# Dissociation degree of a diatomic feed gas with wall recombination

**Lecturer:** Feed a chamber of volume $V$ with $Q$ molecules of X$_2$ per second. Let $n_1$ be the density of free atoms X and $n_2$ that of molecules X$_2$. A molecule carries two nuclei, so the density of nuclei in the neutral gas, and the fraction of them present as free atoms, are

$$N=n_1+2n_2,\qquad D=\frac{n_1}{n_1+2n_2}.$$

We want $D$ in the steady state. The premises are these:

1. The gas is well stirred: $n_1$ and $n_2$ are uniform. The pump removes gas of the interior composition at a volumetric speed $S$, so each particle has the removal frequency $1/\tau$ with $\tau=V/S$.
2. Electron impact dissociates X$_2$ at the rate $k_dn_en_2$ per volume. Each event gives two neutral atoms. The rate coefficient $k_d$ and the electron density $n_e$ are fixed and uniform.
3. Each free atom is lost by recombination at the wall with frequency $k_w$, independent of $n_1$. The amount of X adsorbed on the wall is constant, so two lost atoms return as one molecule.
4. No other reaction makes or consumes X or X$_2$. Nuclei in ions, on surfaces and in etch products are not counted.

I write $\nu_d=k_dn_e$ for the dissociation frequency of a molecule.

**Student:** Before any algebra: what does $k_w$ count? Recombination takes two atoms. I could count events instead of atoms.

**Lecturer:** Here $k_w$ counts atoms. The wall removes $k_wn_1$ atoms per volume and time and returns $k_wn_1/2$ molecules. If you count events at the rate $k_{ev}n_1$, each event removes two atoms, so $k_w=2k_{ev}$. With that convention fixed, write both balances.

**Student:** For molecules, I have feed and wall return as sources, dissociation and pumping as losses:

$$\frac{dn_2}{dt}=\frac{Q}{V}+\frac{k_w}{2}n_1-\nu_dn_2-\frac{n_2}{\tau}.\tag{1}$$

For atoms, the source is two per dissociation:

$$\frac{dn_1}{dt}=2\nu_dn_2-k_wn_1-\frac{n_1}{\tau}.\tag{2}$$

**Lecturer:** Set the left side of (2) to zero:

$$2\nu_dn_2=\left(k_w+\frac1\tau\right)n_1
\quad\Longrightarrow\quad
\frac{2n_2}{n_1}=\frac{k_w+1/\tau}{\nu_d}.\tag{3}$$

Now divide numerator and denominator of $D$ by $n_1$ and insert (3):

$$D=\frac{1}{1+2n_2/n_1}
=\frac{k_dn_e}{k_dn_e+k_w+1/\tau}.\tag{4}$$

**Student:** I expected a factor of 2 in front of $k_dn_e$. Each dissociation makes two atoms.

**Lecturer:** The 2 is there in (3), and it multiplies $n_2$. The product $2n_2$ is the density of nuclei bound in molecules. So (2) says that bound nuclei become free with frequency $\nu_d$, while free nuclei are lost with frequency $k_w+1/\tau$. The factor belongs to the count of nuclei, and $D$ counts nuclei too.

If you ask for the fraction of *particles* that are atoms, a 2 does appear. From the definition of $D$, $n_1=DN$ and $n_2=(1-D)N/2$. Hence

$$n_1+n_2=\frac{(1+D)N}{2},\qquad
\frac{n_1}{n_1+n_2}=\frac{2D}{1+D}.\tag{5}$$

**Student:** You never used (1). How can half the equations be enough?

**Lecturer:** $D$ depends on the ratio $n_1/n_2$, and (2) fixes that ratio. Equation (1) supplies the scale. Add (2) to twice (1). The dissociation terms cancel, the wall terms cancel, and

$$\frac{dN}{dt}=\frac{2Q}{V}-\frac N\tau.\tag{6}$$

In the steady state $N=2Q\tau/V=2Q/S$. Both densities are then known, and both are positive for positive $Q$, $\nu_d$ and $\tau$.

**Student:** Here is my real objection. The pump takes atoms and molecules with the same frequency. Removing a representative sample can't change the composition. So why does $1/\tau$ lower $D$?

**Lecturer:** Your premise is right, and the equations agree with it. Differentiate $D=n_1/N$:

$$\frac{dD}{dt}=\frac1N\frac{dn_1}{dt}-\frac DN\frac{dN}{dt}.$$

In (2), replace $2n_2$ by $N-n_1$, and insert (6):

$$\frac{dD}{dt}=\nu_d(1-D)-k_wD-\frac D\tau-D\left(\frac{2Q}{VN}-\frac1\tau\right).$$

The two pump terms cancel, which is your point. What remains is

$$\frac{dD}{dt}=\nu_d(1-D)-k_wD-\frac{2Q}{VN}D.\tag{7}$$

The last term is dilution by fresh feed, which arrives with all its nuclei bound. In the steady state (6) gives $2Q/(VN)=1/\tau$. So the $1/\tau$ in (4) measures how fast undissociated gas replaces the contents.

**Student:** Then suppose the pump is not fair. Let atoms leave with frequency $1/\tau_1$ and molecules with $1/\tau_2$. Do I need an average residence time?

**Lecturer:** No. The atom balance becomes $2\nu_dn_2=(k_w+1/\tau_1)n_1$, and the step from (3) to (4) is unchanged:

$$D=\frac{\nu_d}{\nu_d+k_w+1/\tau_1}.\tag{8}$$

The time $\tau_2$ enters the scale of the densities through $2Q/V=n_1/\tau_1+2n_2/\tau_2$, but not $D$ inside the chamber. From here on we return to premise 1, with one $\tau$.

**Student:** Does the chamber actually go to this steady state? Setting derivatives to zero doesn't prove that.

**Lecturer:** Let the gas flow without plasma until $N$ is steady, and switch the plasma on at $t=0$. By (6), $N$ stays at $2Q\tau/V$. Then (7) reads

$$\frac{dD}{dt}=\nu_d-\Gamma D,\qquad \Gamma=\nu_d+k_w+\frac1\tau.$$

With $D(0)=0$ the solution is

$$D(t)=\frac{\nu_d}{\Gamma}\left(1-e^{-\Gamma t}\right).\tag{9}$$

It tends to (4). For other starting densities, the linear system (1), (2) has the matrix

$$M=\begin{pmatrix}-(\nu_d+1/\tau)&k_w/2\\2\nu_d&-(k_w+1/\tau)\end{pmatrix}.$$

Its trace is $-\Gamma-1/\tau$ and its determinant is

$$\left(\nu_d+\frac1\tau\right)\left(k_w+\frac1\tau\right)-\nu_dk_w=\frac\Gamma\tau.$$

The eigenvalues are therefore $-1/\tau$ and $-\Gamma$. Both are negative, so every starting state decays to the steady one.

**Student:** If I double the electron density, do I double $D$?

**Lecturer:** Hold $k_d$, $k_w$ and $\tau$ fixed and differentiate the logarithm of (4):

$$\frac{d\ln D}{d\ln n_e}=1-\frac{\nu_d}{\nu_d+k_w+1/\tau}=1-D.\tag{10}$$

The relative gain shrinks as $D$ grows. Since $D$ is positive, the slope is below 1 and doubling $n_e$ gives less than twice $D$.

**Student:** My flow controller and pressure gauge give me a residence time too: particles in the chamber divided by molecules fed per second. May I put that into (4)?

**Lecturer:** Test it. Call it $\tau_f$. For an ideal gas at pressure $p$ and temperature $T$,

$$\tau_f=\frac{(n_1+n_2)V}{Q}=\frac{pV}{k_BTQ}.$$

Insert (5) and $N=2Q\tau/V$:

$$\tau_f=\frac{(1+D)N}{2}\,\frac VQ=(1+D)\,\tau.\tag{11}$$

Dissociation raises the number of particles, so $\tau_f$ exceeds $\tau$. Putting $\tau_f$ in place of $\tau$ in (4) makes the dilution term too small and $D$ too large.

**Student:** But then I need $D$ to get $\tau$, and $\tau$ to get $D$.

**Lecturer:** Insert $1/\tau=(1+D)/\tau_f$ into (4) and multiply by the denominator and by $\tau_f$:

$$D^2+BD-\nu_d\tau_f=0,\qquad B=1+(\nu_d+k_w)\tau_f.$$

The product of the roots is negative, so one root is positive:

$$D=\frac{-B+\sqrt{B^2+4\nu_d\tau_f}}{2}.\tag{12}$$

At $D=1$ the left side of the quadratic equals $2+k_w\tau_f$, which is positive. At $D=0$ it is negative. So this root lies between 0 and 1.

**Student:** One quantity is still a bare symbol. Where do I get $k_w$ for a quartz liner?

**Lecturer:** Add a premise: atoms strike the wall with the Maxwell distribution of the gas temperature $T$ and the volume density $n_1$, and each incident atom is lost by recombination with probability $\gamma$. For atomic mass $m$, the number striking unit area per second is

$$n_1\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv
=n_1\sqrt{\frac{k_BT}{2\pi m}}=\frac{n_1\bar v}{4},$$

where $\bar v=\sqrt{8k_BT/(\pi m)}$ is the mean speed. The integral follows from

$$\int_0^\infty v\,e^{-mv^2/2k_BT}\,dv=\frac{k_BT}{m}.$$

A wall of area $A$ removes atoms at the rate $\gamma A n_1\bar v/4$. Divide by the number of atoms $n_1V$:

$$k_w=\frac{A}{V}\,\frac{\gamma\bar v}{4}.\tag{13}$$

**Student:** Does $\gamma$ count both atoms of a pair? One may already sit on the wall when the other arrives.

**Lecturer:** Both count. The first was incident earlier and did not return as an atom. The second was incident now and did not return as an atom either. With constant adsorbed amount, $\gamma$ times the incident flux is the net loss of atoms from the gas, and half of it returns as molecules. That is the convention of premise 3.

## A Br$_2$ plasma in a quartz-lined chamber

**Student:** Then let's do bromine, with every term kept.

**Lecturer:** Take a model chamber: a cylinder of radius 15 cm and height 10 cm, with the side and both ends lined with quartz. There is no wafer, and the openings are left out of the wall balance. The feed is 2 × 10¹⁹ molecules of Br$_2$ per second, and the pump removes 0.2 m$^3$/s. The atomic mass of bromine is 79.904 amu.

The remaining inputs are assumed model parameters: a gas temperature of 500 K, $k_d=$ 10⁻⁸ cm$^3$/s, $n_e=$ 10¹⁰ cm$^{-3}$ and $\gamma=$ 0.02. The results belong to this model, not to a measured liner.

**Student:** Geometry first. From $V=\pi R^2L$ and $A=2\pi R^2+2\pi RL$ I get a volume of 0.00707 m$^3$ and an area of 0.236 m$^2$. The mean speed is 364 m/s. The frequencies are:

| Quantity | Formula | Value in s$^{-1}$ |
|---|---|---|
| Dissociation | $k_dn_e$ | 100 |
| Wall recombination | $(A/V)\,\gamma\bar v/4$ | 60.7 |
| Replacement by feed | $1/\tau=S/V$ | 28.3 |

**Lecturer:** Now insert them into (4).

**Student:** $D=$ 0.529. The wall frequency is larger than $1/\tau$, so more atoms recombine than reach the pump. If I set $\gamma=0$ and keep the rest, $D$ becomes 0.779.

Compared with a wall that recombines no atoms ($\gamma=0$), walls with $\gamma=$ 0.02 and $\gamma=$ 0.2 need a higher electron density to reach the same $D$. The plot shows (4) against $n_e$ for this chamber, with $k_d=$ 10⁻⁸ cm$^3$/s, $T=$ 500 K and $\tau=$ 35.3 ms held fixed. All three curves rise with $n_e$ and flatten as $D$ approaches 1.

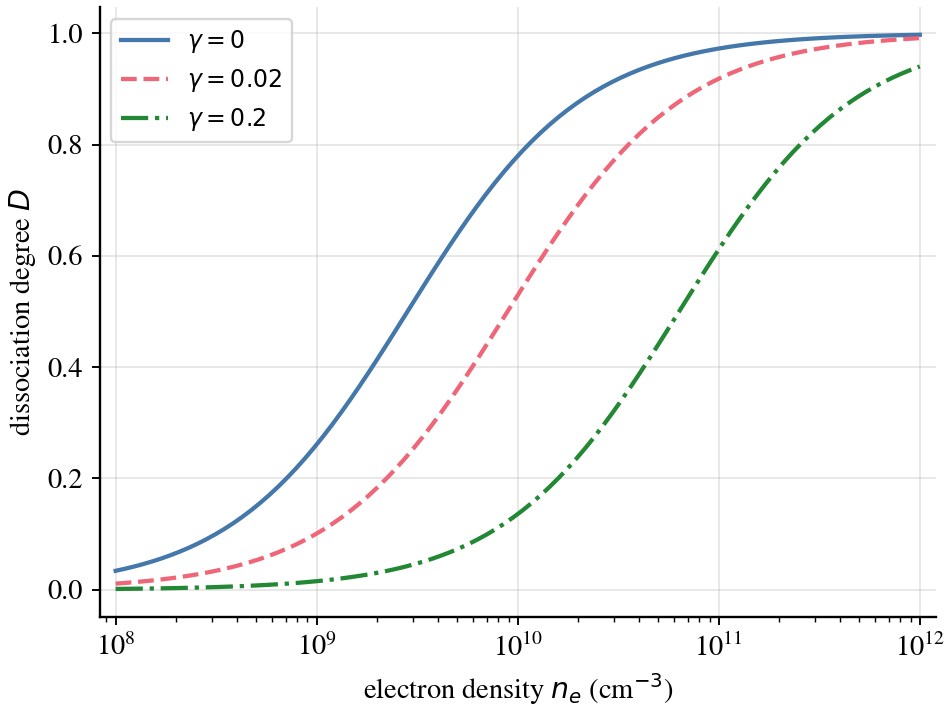

**Lecturer:** Find the densities and the pressure as well.

**Student:** From $N=2Q/S$, the atom density is 1.06 × 10²⁰ m$^{-3}$ and the molecule density is 4.71 × 10¹⁹ m$^{-3}$. Their sum times $k_BT$ gives a pressure of 1.06 Pa. By particle number, the atomic fraction is 0.692, from (5).

**Lecturer:** And your residence time from the gauge?

**Student:** $\tau_f$ is 54.0 ms, while $\tau$ is 35.3 ms. Putting $\tau_f$ straight into (4) would give 0.558, which is too large, as you said. Equation (12) with the same $\tau_f$ gives 0.529, the value from (4).

**Lecturer:** The approach to that value has the time constant $1/\Gamma=$ 5.29 ms. In this model chamber, a fraction 0.529 of the bromine nuclei in the neutral gas is free, and the remaining 0.471 is bound in Br$_2$.